## Problem

In a model of the silicon atom, the 2p and the 3p shell are each described by one normalised Slater-type orbital (STO) on the same nucleus,

$$\chi_{n m}(\mathbf r)=N_n(\zeta)\,r^{\,n-1}e^{-\zeta r}\,Y_{1m}(\theta,\phi),\qquad N_n>0,$$

with exponents $\zeta_2$ for 2p and $\zeta_3$ for 3p. The two orbitals share the same normalised angular function $Y_{1m}$ and are not orthogonalised to each other. The following data were made up for this exercise and rounded as the output of a calculation would be.

| Datum | Value | Standard uncertainty |
|---|---|---|
| Mean radius $\bar r_3=\langle r\rangle_{3p}$ | 1.34 Å | 0.01 Å |
| Overlap $S=\langle\chi_{2p}\vert\chi_{3p}\rangle$ | 0.155 | 0.002 |
| Order of the mean radii | $\bar r_2<\bar r_3$ | none |

The uncertainties include rounding, and the errors of $\bar r_3$ and $S$ are independent.

(a) Derive $S$ and the mean radius as functions of the exponents.

(b) Show that $S$ alone leaves two candidates for $\zeta_2/\zeta_3$, and that the third datum selects one.

(c) Infer both exponents.

(d) Derive their uncertainties and their correlation to first order in the data errors.

Exponents are to be quoted in $a_0^{-1}$, where $a_0$ is the Bohr radius.

## Solution

### (a) Overlap and mean radius

Every radial integral here follows from

$$\int_0^\infty r^k e^{-\beta r}\,dr=\frac{k!}{\beta^{k+1}},\qquad \beta>0,\quad k=0,1,2,\dots$$

Normalisation requires $N_n^2\int_0^\infty r^{2n}e^{-2\zeta r}dr=1$, so

$$N_n(\zeta)=\frac{(2\zeta)^{n+1/2}}{\sqrt{(2n)!}}.$$

For two STOs with equal $l$ and $m$, the angular integral is 1. The radial integrand is $r^{n_a-1}r^{n_b-1}r^2=r^{n_a+n_b}$ times $e^{-(\zeta_a+\zeta_b)r}$, which gives

$$S=\frac{(2\zeta_a)^{n_a+1/2}(2\zeta_b)^{n_b+1/2}\,(n_a+n_b)!}{\sqrt{(2n_a)!\,(2n_b)!}\;(\zeta_a+\zeta_b)^{n_a+n_b+1}}.$$

For $n_a=2$ and $n_b=3$, the factorials combine to $5!/\sqrt{4!\,6!}=\sqrt{5/6}$, and the powers of two to $2^6=64$. With $t=\zeta_2/\zeta_3$,

$$\boxed{S(t)=64\sqrt{\tfrac56}\;\frac{t^{5/2}}{(1+t)^6}}$$

The overlap depends on the ratio of the exponents and not on their common scale. The scale comes from the mean radius:

$$\bar r_n=N_n^2\int_0^\infty r^{2n+1}e^{-2\zeta r}dr=\frac{2n+1}{2\zeta},\qquad \bar r_2=\frac{5}{2\zeta_2},\quad \bar r_3=\frac{7}{2\zeta_3}.$$

### (b) Two candidates and their selection

Logarithmic differentiation gives

$$\frac{d\ln S}{d\ln t}=\frac52-\frac{6t}{1+t}=\frac{5-7t}{2(1+t)}.$$

Thus $S$ rises for $t<5/7$ and falls for $t>5/7$. It tends to zero for $t\to0$ and for $t\to\infty$. Its maximum is $S(5/7)=$ 0.9926, which exceeds the given overlap. The equation $S(t)=S$ therefore has exactly one root on each side of $5/7$.

The ratio of the mean radii is

$$\frac{\bar r_2}{\bar r_3}=\frac{5}{7t}.$$

Hence $\bar r_2<\bar r_3$ is equivalent to $t>5/7$. The third datum selects the upper root.

Which exponent ratios reproduce the given overlap, and which of them agrees with the order of the mean radii? The plot shows $S(t)$ with the given overlap $S=$ 0.155 as a horizontal line and $t=5/7$, where the two mean radii are equal, as a vertical line. The curve crosses the horizontal line once on each side of its maximum, and only the crossing on the right has $\bar r_2<\bar r_3$.

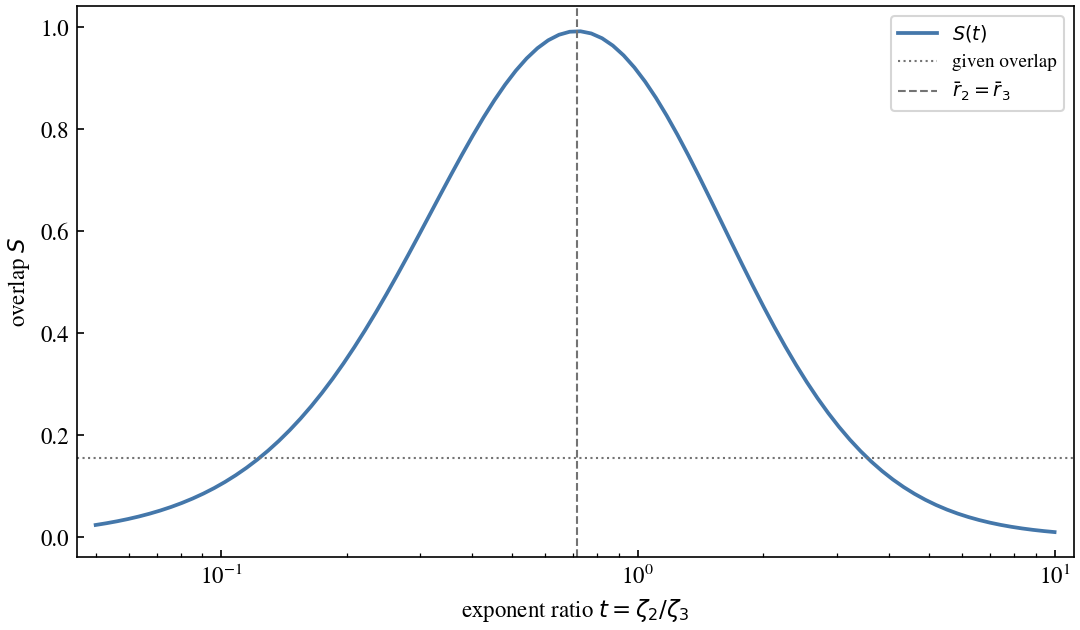

### (c) The exponents

The mean radius gives directly $\zeta_3=7/(2\bar r_3)=$ 1.382 $a_0^{-1}$.

For the ratio, $S(3)=$ 0.222 and $S(4)=$ 0.120 enclose the given overlap, so the upper root lies between 3 and 4. Numerical solution gives $t=$ 3.564, and therefore $\zeta_2=t\,\zeta_3=$ 4.926 $a_0^{-1}$.

The corresponding 2p mean radius is $5/(2\zeta_2)=$ 0.269 Å, smaller than $\bar r_3$ as required. The rejected root is $t=$ 0.123. It would give a 2p mean radius of 7.77 Å, in conflict with the third datum.

### (d) Propagation of the data errors

Define the relative uncertainties $\rho=u(\bar r_3)/\bar r_3$ and $\sigma=u(S)/S$. Inverting the logarithmic derivative from part (b) gives

$$\frac{\delta t}{t}=g\,\frac{\delta S}{S},\qquad g=\frac{2(1+t)}{5-7t}.$$

Since $\zeta_3\propto1/\bar r_3$ and $\zeta_2=t\zeta_3$,

$$\frac{\delta\zeta_3}{\zeta_3}=-\frac{\delta\bar r_3}{\bar r_3},\qquad
\frac{\delta\zeta_2}{\zeta_2}=-\frac{\delta\bar r_3}{\bar r_3}+g\,\frac{\delta S}{S}.$$

Squaring and averaging, with no covariance between the data, yields

$$\frac{u(\zeta_3)}{\zeta_3}=\rho,\qquad \frac{u(\zeta_2)}{\zeta_2}=\sqrt{\rho^2+g^2\sigma^2}.$$

The product of the two relative errors has the average $\rho^2$, so the correlation coefficient is

$$\operatorname{corr}(\zeta_2,\zeta_3)=\frac{\rho}{\sqrt{\rho^2+g^2\sigma^2}}.$$

**Numbers.** At the selected root, $g=$ −0.458. The contributions to the relative uncertainty of $\zeta_2$ are $\rho=$ 0.75 % from the radius and $|g|\sigma=$ 0.59 % from the overlap. The radius contributes more.

As a check of the linear step, the equation for $t$ is solved again at $S+u(S)$ and $S-u(S)$. Half the distance between the two roots is 0.0210, against the first-order value $|g|\sigma t=$ 0.0210.

**Conditioning.** On the selected branch, $|g|=2(1+t)/(7t-5)$. This is below 1 when $t>7/5$, which holds here, so the relative error of $S$ enters $t$ reduced. As $t$ approaches $5/7$ from above, $|g|$ grows without bound: near its maximum, the overlap determines the ratio poorly.

**Use of the correlation.** The radius error cancels in $\zeta_2/\zeta_3$, whose relative uncertainty is $|g|\sigma$. Treating the two inferred exponents as independent would give $\sqrt{2\rho^2+g^2\sigma^2}=$ 1.2 % instead of 0.59 %.

### Result

| Parameter | Value | Standard uncertainty |
|---|---|---|
| $\zeta_2$ (2p) | 4.93 $a_0^{-1}$ | 0.05 $a_0^{-1}$ |
| $\zeta_3$ (3p) | 1.382 $a_0^{-1}$ | 0.010 $a_0^{-1}$ |
| Correlation coefficient | 0.78 | |

These are the parameters of the single-STO model for the data of the exercise. The uncertainties hold to first order in independent data errors.